\section*{Dimensional reduction and conventions}

The part-average limits for a bandgap reference voltage are built from the median and the quartiles of a lot sample. I want their sampling error as a function of every parameter. My premises are $n$ independent Gaussian readings with mean $\mu$ and standard deviation $\sigma$, and limits that are applied to other parts of the same lot.

I take $n=4m+3$ with $m=0,1,2,\dots$ and use the order statistics $Q_1=X_{(m+1)}$, $M=X_{(2m+2)}$, $Q_3=X_{(3m+3)}$. Let $\Phi$ and $\varphi$ be the standard normal distribution function and density, $\bar\Phi=1-\Phi$, $\Phi(z)=3/4$ and $f=\varphi(z)$. The scale estimate and the upper limit are
\begin{equation}
S=\frac{Q_3-Q_1}{2z},\qquad U=M+kS,\qquad 2z=1.349.
\end{equation}
The lower limit $M-kS$ follows by reflection. Writing $X_i=\mu+\sigma Z_i$ gives
\begin{equation}
S=\sigma\,\hat S(Z),\qquad U-\mu=\sigma\,\hat U(Z;k).
\end{equation}
So $\mu$ shifts the limits, $\sigma$ sets the voltage scale of their error at every size, and two dimensionless parameters remain: $n$ and $k$.

\section*{Large $n$: the scale estimate}

I map the readings to uniform variables, $V_i=\Phi(Z_i)$, and set $u=V_{(3m+3)}-3/4$, $w=1/4-V_{(m+1)}$, $N=n+2$. The spacings follow a Dirichlet law, which gives
\begin{equation}
\langle u^2\rangle=\langle w^2\rangle=\frac{3}{16N},\quad
\langle uw\rangle=-\frac{1}{16N},\quad
\langle (u+w)(u^2+w^2)\rangle=-\frac{1}{4N(N+1)} .
\end{equation}
To order $N^{-2}$ the fourth moments follow from Gaussian pairing:
\begin{equation}
\mathrm{Var}(u^2+w^2)=\frac{5}{32N^2},\qquad
\langle (u+w)(u^3+w^3)\rangle=\frac{9}{64N^2}.
\end{equation}
The derivatives of $\Phi^{-1}$ at $3/4$ are $1/f$, $z/f^2$ and $(1+2z^2)/f^3$. Expanding $2z\hat S=\Phi^{-1}(3/4+u)+\Phi^{-1}(3/4+w)$ and collecting terms, I get
\begin{equation}
\frac{\langle S\rangle}{\sigma}=1+\frac{\beta}{N}+O(N^{-2}),\qquad \beta=\frac{3}{32f^2},
\end{equation}
\begin{equation}
\frac{\mathrm{Var}\,S}{\sigma^2}=\frac{c^2}{N}\left[1+\frac{\gamma}{N}+O(N^{-2})\right],\quad
c=\frac{1}{4zf},\quad
\gamma=-\frac{z}{f}+\frac{6+17z^2}{32f^2}.
\end{equation}
Here $c=1.17$, $\beta=0.928$ and $\gamma=2.13$. In powers of $1/n$ the standard error is
\begin{equation}
\mathrm{se}(S)=\frac{c\,\sigma}{\sqrt n}\left[1+\frac{\gamma-2}{2n}+O(n^{-2})\right].
\end{equation}

For the sample standard deviation $s$ with $\nu=n-1$, the chi distribution gives $\langle s\rangle/\sigma=\sqrt{2/\nu}\,\Gamma(\frac{\nu+1}{2})/\Gamma(\frac{\nu}{2})$. Since $\langle s^2\rangle=\sigma^2$, Stirling's series yields
\begin{equation}
\frac{\mathrm{Var}\,s}{\langle s\rangle^2}=\frac{1}{2\nu}\left[1+\frac{1}{4\nu}+O(\nu^{-2})\right].
\end{equation}
The leading standard error of $s$ is therefore $\sigma/\sqrt{2n}$, with coefficient 0.707 against 1.17 for the quartiles.

I define the efficiency $\eta$ as the squared coefficient of variation of $s$ divided by that of $S$, so that a constant rescaling of either estimate drops out. Then
\begin{equation}
\eta(n)=\frac{1}{2c^2}\left[1+\frac{a}{n}+O(n^{-2})\right],\qquad a=\frac{13}{4}-\gamma+2\beta .
\end{equation}
The limit is 36.8 percent.

\section*{Small $n$: three parts}

At $n=3$ the quartiles are the extremes. The deviations from the sample mean form an isotropic Gaussian vector in a plane, with length $\sigma\rho$ and a uniform angle. The three pair differences are projections on axes $60^\circ$ apart, so the range is $R=\sqrt2\,\sigma\rho\cos\theta$ with $\theta$ uniform on $(-\pi/6,\pi/6)$, while $s=\sigma\rho/\sqrt2$. With $\langle\rho\rangle=\sqrt{\pi/2}$ and $\langle\rho^2\rangle=2$,
\begin{equation}
\frac{\langle R\rangle}{\sigma}=\frac{3}{\sqrt\pi},\qquad
\frac{\langle R^2\rangle}{\sigma^2}=2+\frac{3\sqrt3}{\pi},
\end{equation}
\begin{equation}
\eta(3)=\frac{4/\pi-1}{(2\pi+3\sqrt3)/9-1}=0.992.
\end{equation}
Both estimates share the fluctuating length $\rho$; the quartile estimate adds the spread of $\cos\theta$.

The $1/n$ term in $\eta$ equals the leading term at $n=a=2.98$, below the smallest admissible sample. Integrating the joint density of the two quartiles at $n=39$ gives $\eta=0.397$, against 0.396 from the two-term formula.

\section*{Small and large $k$: the limit itself}

Reflection about $\mu$ reverses $M-\mu$ and leaves $S$ unchanged, so their covariance vanishes. The median has leading variance $\pi\sigma^2/(2n)$, hence
\begin{equation}
\mathrm{Var}\,U=\frac{\sigma^2}{n}V(k)+O(n^{-2}),\qquad V(k)=\frac{\pi}{2}+c^2k^2 .
\end{equation}
The two regimes are
\begin{equation}
\sqrt{V}\simeq\sqrt{\frac{\pi}{2}}\left(1+\frac{c^2k^2}{\pi}\right)\ (k\to0),\qquad
\sqrt{V}\simeq ck+\frac{\pi}{4ck}\ (k\to\infty).
\end{equation}
Location and scale errors are equal at $k=\sqrt{\pi/2}/c=1.07$. For the limit $\bar X+ks$ the mean and $s$ are independent, the factor is $1+k^2/2$, and the crossover sits at $k=\sqrt2$. The large-$n$ efficiency of the quartile limit is
\begin{equation}
\eta_U(k)=\frac{1+k^2/2}{\pi/2+c^2k^2}\simeq
\begin{cases}
\dfrac{2}{\pi}\left[1+\left(\dfrac12-\dfrac{2c^2}{\pi}\right)k^2\right], & k\to0,\\[2ex]
\dfrac{1}{2c^2}\left[1+\left(2-\dfrac{\pi}{2c^2}\right)\dfrac{1}{k^2}\right], & k\to\infty .
\end{cases}
\end{equation}

\section*{Where $n$ and $k$ couple: rejected good parts}

A further good part exceeds $U$ with mean probability $P=\langle\bar\Phi(k+\delta)\rangle$, where $\delta=(U-\mu)/\sigma-k$. To order $1/n$, $\langle\delta\rangle=k\beta/n$ and $\langle\delta^2\rangle=V/n$. Since $\bar\Phi'=-\varphi$ and $\bar\Phi''=k\varphi$ at $k$,
\begin{equation}
P=\bar\Phi(k)\left[1+\frac{n_e}{n}+O(n^{-2})\right],\qquad
n_e(k)=\frac{k\,\varphi(k)}{\bar\Phi(k)}\left[\frac{V(k)}{2}-\beta\right].
\end{equation}
Here $n_e$ is the crossover sample size at which the first correction equals the nominal rate. The tail expansion $\varphi/\bar\Phi=k+1/k+O(k^{-3})$ gives
\begin{equation}
n_e=\frac{c^2k^4}{2}+\left(\frac{\pi}{4}-\beta+\frac{c^2}{2}\right)k^2+O(1)\qquad(k\to\infty).
\end{equation}
For small $k$, $n_e\simeq\sqrt{2/\pi}\,(\pi/4-\beta)k$, which is negative: the upward bias of $S$ outweighs the spread. The sign changes at $k=\sqrt{2\beta-\pi/2}/c=0.458$.

\begin{center}
\begin{tabular}{ccc}
$k$ & $\eta_U$ & $n_e$\\ \hline
3 & 0.398 & 58.9\\
4 & 0.386 & 182\\
6 & 0.376 & 900
\end{tabular}
\end{center}

To continue below $n_e$ I add a premise: $\delta$ is Gaussian with the two leading moments above, its variance being $V/n$. A Gaussian average of $\bar\Phi$ is again a normal tail, so
\begin{equation}
P_G=\bar\Phi\!\left(\frac{k(1+\beta/n)}{\sqrt{1+V/n}}\right).
\end{equation}
Its $1/n$ term reproduces $n_e$.

\section*{Numbers for the bandgap lot}

My model lot has an assumed mean of 1.2 V and an assumed standard deviation of 2 mV. The sample is $n=399$ and the multiplier is $k=6$.

The nominal upper limit is 1.2120 V. Its leading standard error is 0.712 mV with quartiles and 0.436 mV with mean and standard deviation. The bias of $S$ moves the upper limit outward by 0.0279 mV.

The sample lies below $n_e=900$, so I use $P_G$. The upper-side rejection rate of good parts rises from 0.987 to 7.32 per billion. Holding the first correction to 10 percent of the nominal rate requires $n=9000$.

How large must the sample be before the first correction $n_e/n$ describes the excess of rejected good parts? The plot compares it with the relative excess $P_G/\bar\Phi(k)-1$ under the Gaussian premise, as a function of $n$ at fixed $k=6$. The two curves merge well above $n_e$, while below it the Gaussian result climbs far more steeply than $1/n$ as the sample shrinks.

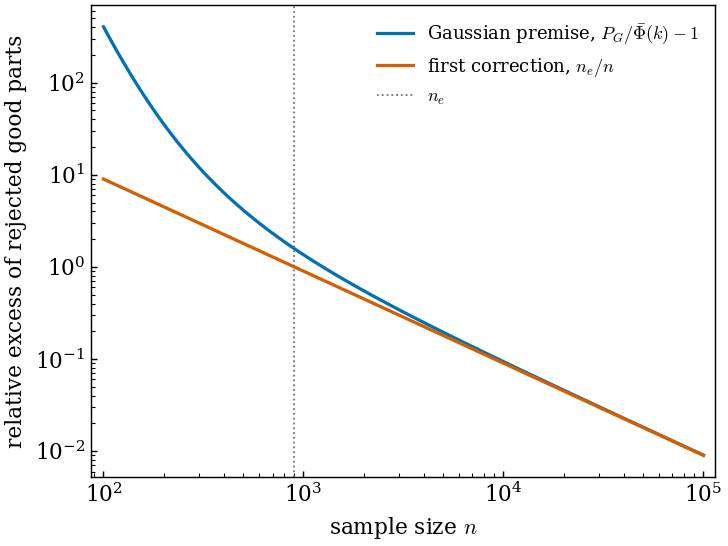

For escapes, consider a defective part that reads 1 mV above the nominal upper limit. Under the same Gaussian premise it passes when $\delta$ exceeds 0.500, which has probability 0.0860. The width of this pass-or-fail transition is $\sigma\sqrt{V/n}$: it shrinks as $n^{-1/2}$, whereas the relative excess of rejected good parts shrinks as $n_e/n$ once $n\gg n_e$.